\section*{Question}

A vapour chamber receives a steady heat load $q=$ 200 W. Its heated wall has one temperature, and the vapour is held at a fixed uniform temperature. The conductance from wall to vapour does not depend on $q$, but it is uncertain:
\begin{equation}
G(u)=G_0(1+\delta u),\qquad u \text{ uniform on } [-1,1],\qquad 0<\delta<1 .
\end{equation}
The assumed model parameters are $G_0=$ 20 W/K and $\delta=$ 0.4. The wall's temperature rise above the vapour, $\theta(u)=q/G(u)$, is expanded in Legendre polynomials,
\begin{equation}
\theta(u)=\sum_{n=0}^{\infty}\theta_n P_n(u),
\end{equation}
and the series is cut after degree $N=4$. Let $E_N$ be the largest absolute error of the cut series on $[-1,1]$.

Predict the response of the mean rise $\theta_0$ and of $E_4$ to each change below, first by reasoning and then by calculation. Each change is made alone, starting from the base case.

\begin{enumerate}
\item[(a)] The load rises to 300 W.
\item[(b)] The relative half-width $\delta$ rises to an assumed 0.6.
\item[(c)] A layer of known, assumed resistance $R_c=$ 0.02 K/W is placed between the heat source and the wall. All the heat crosses it, and the rise is now counted from source to vapour.
\item[(d)] A solid path of known, assumed conductance $G_p=$ 10 W/K is added from the wall to a body held at the vapour temperature.
\end{enumerate}

\section*{Solution}

\subsection*{Coefficients and their decay}

Orthogonality gives $\theta_n=\frac{2n+1}{2}\int_{-1}^{1}\theta P_n\,du$. For $z>1$ the Legendre function of the second kind is
\begin{equation}
\mathsf{Q}_n(z)=\frac12\int_{-1}^{1}\frac{P_n(u)}{z-u}\,du .
\end{equation}
With $z=1/\delta$ and $P_n(-u)=(-1)^nP_n(u)$, it follows that
\begin{equation}
\theta_n=\frac{q}{G_0\delta}\,(-1)^n(2n+1)\,\mathsf{Q}_n(1/\delta).
\end{equation}
Inserting Rodrigues' formula for $P_n$ and integrating by parts $n$ times gives a form with a positive integrand:
\begin{equation}
|\theta_n|=\frac{q}{G_0}\,\frac{2n+1}{2}\int_{-1}^{1}\frac{f(t)^n}{1-\delta t}\,dt,
\qquad f(t)=\frac{\delta(1-t^2)}{2(1-\delta t)} .
\end{equation}
The condition $f'(t)=0$ reads $\delta t^2-2t+\delta=0$. Its root inside the interval is $t_*=1/r$, where
\begin{equation}
r=\frac{1+\sqrt{1-\delta^2}}{\delta},\qquad f(t_*)=\frac1r .
\end{equation}
Since $f$ vanishes at both ends and is positive between them, $1/r$ is its maximum. Hence $|\theta_n|\le(2n+1)\,\theta_0\,r^{-n}$. At $t_*$ the second derivative of $\ln f$ is $-r\delta/\sqrt{1-\delta^2}$, and $1-\delta t_*=\sqrt{1-\delta^2}$. Laplace's method then gives, for $n\to\infty$ at fixed $\delta$,
\begin{equation}
|\theta_n|\simeq\frac{q}{G_0}\sqrt{\frac{2\pi n}{r\,\delta\sqrt{1-\delta^2}}}\;r^{-n}.
\end{equation}
The decay is geometric with ratio $1/r$, apart from a factor $\sqrt n$.

\subsection*{The two responses to be followed}

The mean is the coefficient of degree zero:
\begin{equation}
\theta_0=\frac{q}{G_0}\,\frac{\operatorname{artanh}\delta}{\delta}
=\frac{q}{G_0}\left(1+\frac{\delta^2}{3}+\frac{\delta^4}{5}+\dots\right).
\end{equation}

The bound on $|\theta_n|$ makes the Legendre series converge uniformly to $\theta$. Because $|P_n(u)|\le1$ and $P_n(-1)=(-1)^n$, all omitted terms add with the same sign at $u=-1$. The largest error therefore occurs at the lowest conductance and equals $E_N=\sum_{n>N}|\theta_n|$.

The recurrence of the $P_n$, inserted in the integral for $\mathsf{Q}_n$, gives for $n\ge1$
\begin{equation}
(2n+1)z\,\mathsf{Q}_n=(n+1)\mathsf{Q}_{n+1}+n\,\mathsf{Q}_{n-1}.
\end{equation}
Subtracting $(2n+1)\mathsf{Q}_n$ from both sides turns the right side into
$(n+1)(\mathsf{Q}_{n+1}-\mathsf{Q}_n)-n(\mathsf{Q}_n-\mathsf{Q}_{n-1})$. The sum over $n>N$ telescopes, and its upper end vanishes by the geometric bound. Thus
\begin{equation}
E_N=\frac{q}{G_0(1-\delta)}\,(N+1)\left[\mathsf{Q}_N(1/\delta)-\mathsf{Q}_{N+1}(1/\delta)\right].
\end{equation}
In the base case $r=$ 4.79, $\theta_0=$ 10.6 K and $E_4=$ 0.0222 K.

\subsection*{(a) Higher load}

\textbf{Reasoning.} The load multiplies every coefficient and does not enter $r$. Both responses rise by the load ratio, 1.50. The error relative to the mean stays the same.

\textbf{Calculation.} $\theta_0=$ 15.9 K and $E_4=$ 0.0333 K.

\subsection*{(b) Wider uncertainty}

\textbf{Reasoning.} Write $\delta'$ and $r'$ for the new values. Every term after the first in the series for $\theta_0$ grows with $\delta$, so the mean rises, although the nominal conductance is unchanged. The quadratic term gives a lower bound for the increase:
\begin{equation}
\Delta\theta_0>\frac{q}{G_0}\,\frac{\delta'^2-\delta^2}{3},
\end{equation}
which is 0.667 K.

For the error, average the integrand of $|\theta_n|$ over $t$ and $-t$. Besides the factor $\delta^n$ it contains $(1-\delta t)^{-n-1}+(1+\delta t)^{-n-1}$, which does not decrease as $\delta$ grows. Every omitted coefficient has $n\ge5$, so $E_4$ rises at least by the factor $(\delta'/\delta)^5=$ 7.59. The decay ratio supplies an estimate of the size: $r$ falls to 3, and the geometric factor of the first omitted coefficient grows by $(r/r')^5=$ 10.4.

\textbf{Calculation.} The mean becomes 11.6 K, an increase of 0.961 K. The error becomes $E_4=$ 0.307 K, a growth by the factor 13.9. This exceeds the geometric estimate, which leaves out the prefactor and the later terms.

The error $E_4$ grows much more steeply with $\delta$ than the mean rise $\theta_0$, as the plot of both on a logarithmic scale shows. The load $q=$ 200 W and the nominal conductance $G_0=$ 20 W/K are held fixed, and the vertical lines mark the base case and the wider uncertainty.

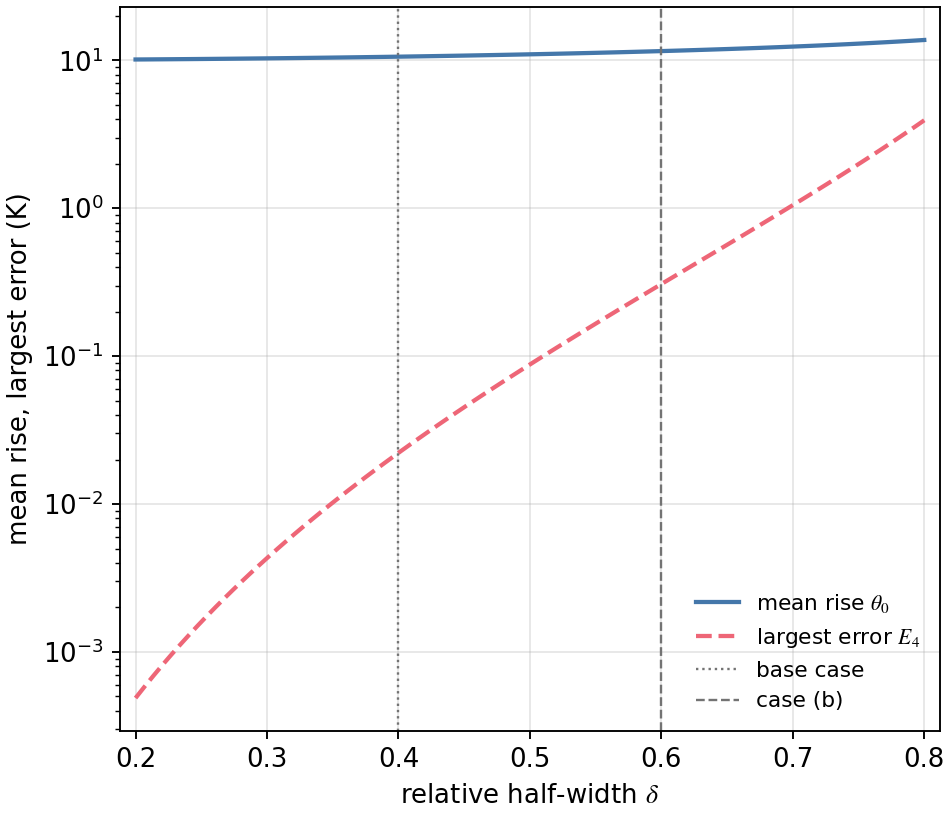

\subsection*{(c) Known resistance in series}

\textbf{Reasoning.} The rise becomes $qR_c+q/G(u)$. The added term is independent of $u$, so it enters the coefficient of degree zero alone. The mean rises by $qR_c=$ 4 K, while $r$ and $E_4$ do not change.

\textbf{Calculation.} $\theta_0=$ 14.6 K and $E_4=$ 0.0222 K.

\subsection*{(d) Known conductance in parallel}

\textbf{Reasoning.} The total conductance is $G_0+G_p+G_0\delta u$. It has the original form with
\begin{equation}
G_0'=G_0+G_p,\qquad \delta'=\delta\,\frac{G_0}{G_0'} .
\end{equation}
The nominal conductance rises and the relative half-width falls to 0.267. Both changes lower the mean, so its factor lies below $G_0/G_0'=$ 0.667.

By the argument of part (b), each omitted coefficient falls at least by $(G_0/G_0')(\delta'/\delta)^n=(G_0/G_0')^{n+1}$. Hence the factor for $E_4$ is at most $(G_0/G_0')^6=$ 0.0878. With $r'=$ 7.36, the geometric estimate of the factor is $(G_0/G_0')(r/r')^5=$ 0.0777.

\textbf{Calculation.} The mean becomes 6.83 K, a factor 0.645. The error becomes $E_4=$ 0.00151 K, a factor 0.0680. The known path thus reduces the truncation error by a larger factor than the mean.

\subsection*{Summary of the model's responses}

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & $\delta$ & $r$ & $\theta_0$ (K) & $E_4$ (K)\\
\hline
Base & 0.4 & 4.79 & 10.6 & 0.0222\\
(a) Higher load & 0.4 & 4.79 & 15.9 & 0.0333\\
(b) Wider uncertainty & 0.6 & 3 & 11.6 & 0.307\\
(c) Series resistance & 0.4 & 4.79 & 14.6 & 0.0222\\
(d) Parallel conductance & 0.267 & 7.36 & 6.83 & 0.00151\\
\hline
\end{tabular}
\end{center}

Changes (a) and (c) leave the decay ratio alone, because neither alters the relative half-width of the conductance. Changes (b) and (d) alter that half-width, and with it the rate at which each further degree reduces the error.